FOUR READS OF A RAMP: THE VARIANCE OF AN UNWEIGHTED SLOPE FIT

1. The ramp and its premises

A pixel of a model arsenic-doped silicon array collects electrons at a constant mean rate F. Its charge is read N times at equal spacing d, and each read leaves the charge in place. A straight line is fitted to the N readings by least squares with equal weights, and its slope B is the estimate of F. The aim is the variance of B.

The premises are these.

• Charge is counted in electrons, so F and B are in electrons per time. F includes every electron collected, whether light or dark current produced it.
• Electrons arrive as a Poisson process. The numbers n₁, n₂, …, collected in successive intervals between reads, are independent, each with mean Fd and variance Fd.
• Read i adds an error rᵢ with mean zero and variance s². The read errors are independent of each other and of the arrivals.
• Reads are instantaneous, the response is linear, and d is known without error.

The reading is therefore

yᵢ = y₀ + n₁ + n₂ + … + nᵢ₋₁ + rᵢ,  i = 1, …, N,

where y₀ is the charge already present at the first read. The first read has no n in its sum.

The array has s = 15 electrons and N = 40. The spacing d = 3 s and the rate F = 12 electrons/s are assumed values, so the numerical variances below belong to this model.

2. How few reads will do?

An obvious rival to the fit is the last reading minus the first, divided by the elapsed time:

D = (y_N − y₁)/[(N − 1)d].

STOP AND PREDICT. For which small N does the fitted slope differ from D?

With two reads, the line passes through both points, so B = D. With three reads, the middle one sits at the mean time. Raising it lifts the line without tilting it, so again B = D. With four reads, the two inner readings lie off the mean time and do affect the slope. Four is thus the smallest number of reads for which fitting and subtracting differ, and it gives the smallest model that shows a shot-noise penalty.

3. The slope of four reads

Minimise the sum of (yᵢ − A − Btᵢ)² over A and B. The condition on A makes the line pass through the mean time t̄ and the mean reading. The condition on B then gives

B = Σ(tᵢ − t̄)yᵢ / Σ(tᵢ − t̄)².

The mean reading has dropped out because Σ(tᵢ − t̄) = 0.

For four reads, the times measured from their mean are −3d/2, −d/2, d/2 and 3d/2. Their squares add to 5d². Hence

B = (−3y₁ − y₂ + y₃ + 3y₄)/(10d).

The four coefficients add to zero, so y₀ cancels. Charge left by the reset, and charge collected before the first read, contribute nothing to B or to its variance.

4. The read-noise part

STOP AND PREDICT. Subtracting the end readings gives a read-noise variance 2s²/(9d²). Does the fit give more or less?

The read errors are independent, so their variances add with squared coefficients:

V_read = s²(9 + 1 + 1 + 9)/(100d²) = s²/(5d²).

Since 1/5 is smaller than 2/9, the fit gives less. The two inner reads help to average the read errors.

5. The shot-noise part

The arrival noise needs more care, because an electron stays in the pixel. Once collected, it appears in every later reading.

STOP AND PREDICT. An electron may arrive in the first, second or third interval. In which one does it raise the fitted slope most?

Add up the coefficients of all the readings that contain it.

• First interval: it appears in y₂, y₃ and y₄, with total −1 + 1 + 3 = 3.
• Second interval: it appears in y₃ and y₄, with total 1 + 3 = 4.
• Third interval: it appears in y₄, with total 3.

In terms of the independent quantities,

B = (3n₁ + 4n₂ + 3n₃)/(10d) + (−3r₁ − r₂ + r₃ + 3r₄)/(10d).

An electron in the middle interval counts most. The mean of B is (3 + 4 + 3)Fd/(10d) = F, so the fit is unbiased. The shot-noise variance is

V_shot = Fd(9 + 16 + 9)/(100d²) = 17F/(50d).

The complete result for the smallest model is

Var(B) = s²/(5d²) + 17F/(50d).

6. A tempting wrong turn

Suppose the arrival noise of the four readings were treated as independent. Counted from the first read, their arrival variances are 0, Fd, 2Fd and 3Fd.

STOP AND PREDICT. Does this shortcut give too much or too little variance?

It gives

Fd(9·0 + 1·1 + 1·2 + 9·3)/(100d²) = 3F/(10d),

which is too small. What is missing is the covariance: two readings share all the electrons collected before the earlier one. The shared variances are Fd for the pairs (2, 3) and (2, 4), and 2Fd for the pair (3, 4). With the products of their coefficients, they contribute

2Fd(−1 − 3 + 2·3)/(100d²) = F/(25d).

Adding this to 3F/(10d) restores 17F/(50d).

7. The penalty, and why it cannot be below 1

Subtracting the end readings gives D = (n₁ + n₂ + n₃)/(3d) plus read errors. Its shot-noise variance is F/(3d). Define the shot-noise penalty p as the shot-noise variance of B divided by that of D. For four reads,

p = (17/50)·3 = 51/50.

This can be understood without reference to the fit. Let any estimate weight the intervals by b₁, b₂ and b₃, all divided by d. It is unbiased for every F if b₁ + b₂ + b₃ = 1. Under that condition,

Σb² = 1/3 + Σ(b − 1/3)².

The last sum is zero when the weights are equal and positive otherwise. Equal weights therefore give the least shot noise, and they are the weights of D. For the fit, the departures from 1/3 are −1/30, 1/15 and −1/30. Their squares add to 1/150, which is the gap between 17/50 and 1/3.

The identity also exposes the shortcut of section 6. Its value 3/10 lies below the minimum 1/3 and cannot be the variance of an unbiased linear estimate.

8. Numbers for four reads

With the stated s, d and F, four reads give:

read-noise part of Var(B): 5 electrons²/s²
shot-noise part of Var(B): 1.36 electrons²/s²
Var(B): 6.36 electrons²/s²
standard deviation of B: 2.52 electrons/s
Var(D), for comparison: 6.89 electrons²/s²

Here the read-noise part is the larger one, and the fit has the smaller total variance.

9. From four reads to N

The same three steps work for any N ≥ 2.

Step one: the coefficients. With tᵢ = id, the mean time is (N + 1)d/2, and

Σ(tᵢ − t̄)² = d²[N(N + 1)(2N + 1)/6 − N(N + 1)²/4] = d²N(N² − 1)/12.

The coefficient of yᵢ in B is therefore aᵢ/d, with

aᵢ = 12[i − (N + 1)/2]/[N(N² − 1)].

Step two: the read noise. The sum of aᵢ² is 144/[N(N² − 1)]² times N(N² − 1)/12, so

V_read = 12s²/[d²N(N² − 1)].

Step three: the shot noise. An electron in interval k appears in readings k + 1 to N.

STOP AND PREDICT. For four reads the interval weights were 3/10, 4/10 and 3/10. What formula in k and N could produce them?

The sum of i − (N + 1)/2 from i = k + 1 to N is

(N − k)(N + k + 1)/2 − (N − k)(N + 1)/2 = k(N − k)/2.

The weight of interval k is consequently

bₖ = 6k(N − k)/[N(N² − 1)],  k = 1, …, N − 1.

The weights lie on a parabola that is symmetric about the middle of the ramp. To add their squares, expand k²(N − k)² = N²k² − 2Nk³ + k⁴ and use the sums of powers from k = 1 to N − 1:

Σk² = N³/3 − N²/2 + N/6
Σk³ = N⁴/4 − N³/2 + N²/4
Σk⁴ = N⁵/5 − N⁴/2 + N³/3 − N/30

The terms in N⁴ and N³ cancel, leaving

Σk²(N − k)² = N(N⁴ − 1)/30.

Multiply by 36/[N(N² − 1)]² and by Fd/d². Since N⁴ − 1 = (N² − 1)(N² + 1),

V_shot = 6F(N² + 1)/[5dN(N² − 1)].

The general statement is

Var(B) = 12s²/[d²N(N² − 1)] + 6F(N² + 1)/[5dN(N² − 1)].

10. The small model against the general statement

Put N = 4. The first coefficient becomes 12/(4·15) = 1/5. The second becomes 6·17/(5·4·15) = 17/50. Both agree with the direct count of section 5.

The shot-noise variance of D for N reads is F/[d(N − 1)], so the penalty is

p = 6(N² + 1)/[5N(N + 1)].

The coefficients can now be set side by side:

N = 2: read 2, shot 1, penalty 1
N = 3: read 1/2, shot 1/2, penalty 1
N = 4: read 1/5, shot 17/50, penalty 51/50
N = 40: read 1.88 × 10⁻⁴, shot 0.0300, penalty 1.171

“Read” multiplies s²/d² and “shot” multiplies F/d. The first two rows confirm the prediction of section 2: with two or three reads there is no penalty.

11. Where the 6/5 comes from

STOP AND PREDICT. As N grows, does the penalty grow without bound?

Write it as

p = (6/5){1 − (N − 1)/[N(N + 1)]}.

The fraction in the braces tends to zero, so p tends to 6/5. Going from N to N + 1 reads changes p by

(6/5)(N − 2)/[N(N + 1)(N + 2)],

which is zero for N = 2 and positive for N ≥ 3. The penalty thus rises from 1 towards 6/5 and stays below it at every finite N.

The parabola explains the number. Let x = k/N be the position within the ramp. For large N, the product Nbₖ tends to 6x(1 − x), whose mean over the ramp is 1. The penalty tends to its mean square:

∫₀¹ 36x²(1 − x)² dx = 36/30 = 6/5.

The limit measures how unevenly the fit counts electrons that all carry the same information about F.

12. The array with 40 reads

At the same s, d and F, the full ramp gives:

read-noise part of Var(B): 0.00469 electrons²/s²
shot-noise part of Var(B): 0.120 electrons²/s²
Var(B): 0.125 electrons²/s²
standard deviation of B: 0.353 electrons/s
Var(D), for comparison: 0.135 electrons²/s²

The order of the two parts has reversed from section 8: shot noise is now the larger. The fit still has a smaller total variance than the subtraction, despite its penalty.

13. When does the fit win?

The fit has less read noise for N ≥ 4, and the subtraction has less shot noise. A brighter pixel must eventually favour the subtraction.

STOP AND PREDICT. Does the changeover depend on F, d and N separately, or on one combination of them?

The variance of the subtraction is

Var(D) = 2s²/[d²(N − 1)²] + F/[d(N − 1)].

Subtract it from Var(B). The read-noise and shot-noise differences share the factor (N − 2)(N − 3), and

Var(B) − Var(D) = {(N − 2)(N − 3)/[5N(N + 1)(N − 1)]} · {F/d − 10s²/[d²(N − 1)]}.

For N ≥ 4 the first factor is positive. The sign is set by the second, so the fit has the smaller variance when

F(N − 1)d < 10s².

The left side is the mean number of electrons collected between the first and last reads. The changeover depends on that one combination, and its value depends on s alone. For s = 15 electrons it lies at 2250 electrons.

Does taking more reads move the changeover? The plot shows Var(B)/Var(D) against the mean number of electrons collected between the first and last reads, for N = 4, 8 and 40, with s fixed at 15 electrons. All three curves cross 1 at the same number of electrons, but with more reads the ratio lies further from 1 on either side.

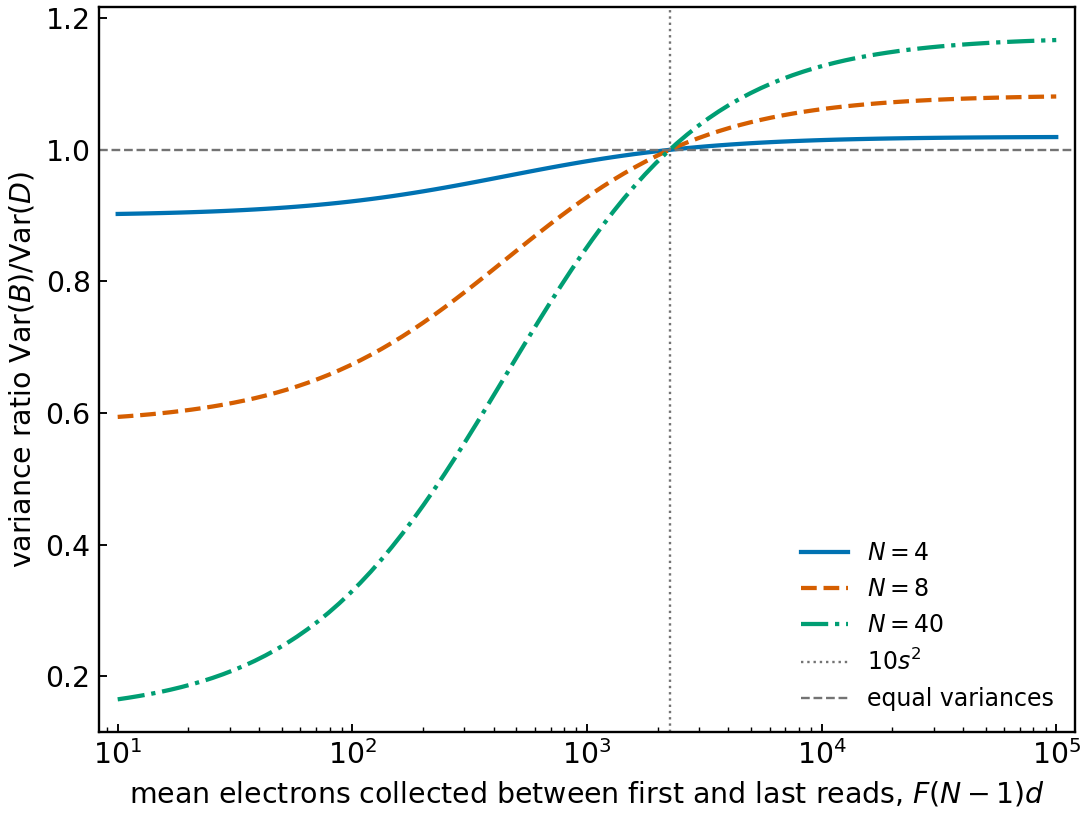

At the assumed F = 12 electrons/s, the ramp of 40 reads collects 1404 electrons on average, below the changeover. Now take a second assumed rate, F = 60 electrons/s. The ramp collects 7020 electrons, above the changeover. The variances become 0.605 electrons²/s² for the fit and 0.546 electrons²/s² for the subtraction, so the subtraction wins.

The four-read model contains the same rule. Its read-noise gain is 2/9 − 1/5 = 1/45 and its shot-noise loss is 17/50 − 1/3 = 1/150. They balance when Fd/150 = s²/45, which gives 3Fd = 10s².

14. Try five reads

Before reading on, find the interval weights, both variance coefficients, the penalty and the changeover for N = 5.

The weights are bₖ = k(5 − k)/20, or 4/20, 6/20, 6/20 and 4/20. They add to 1. Their squares add to 104/400 = 13/50, and the read-noise coefficient is 12/(5·24) = 1/10. Hence

Var(B) = s²/(10d²) + 13F/(50d).

The penalty is 4·13/50 = 26/25. Subtraction has coefficients 1/8 and 1/4, so the fit gains 1/40 in read noise and loses 1/100 in shot noise. The balance is Fd/100 = s²/40, or 4Fd = 10s²: the same number of electrons as with four reads.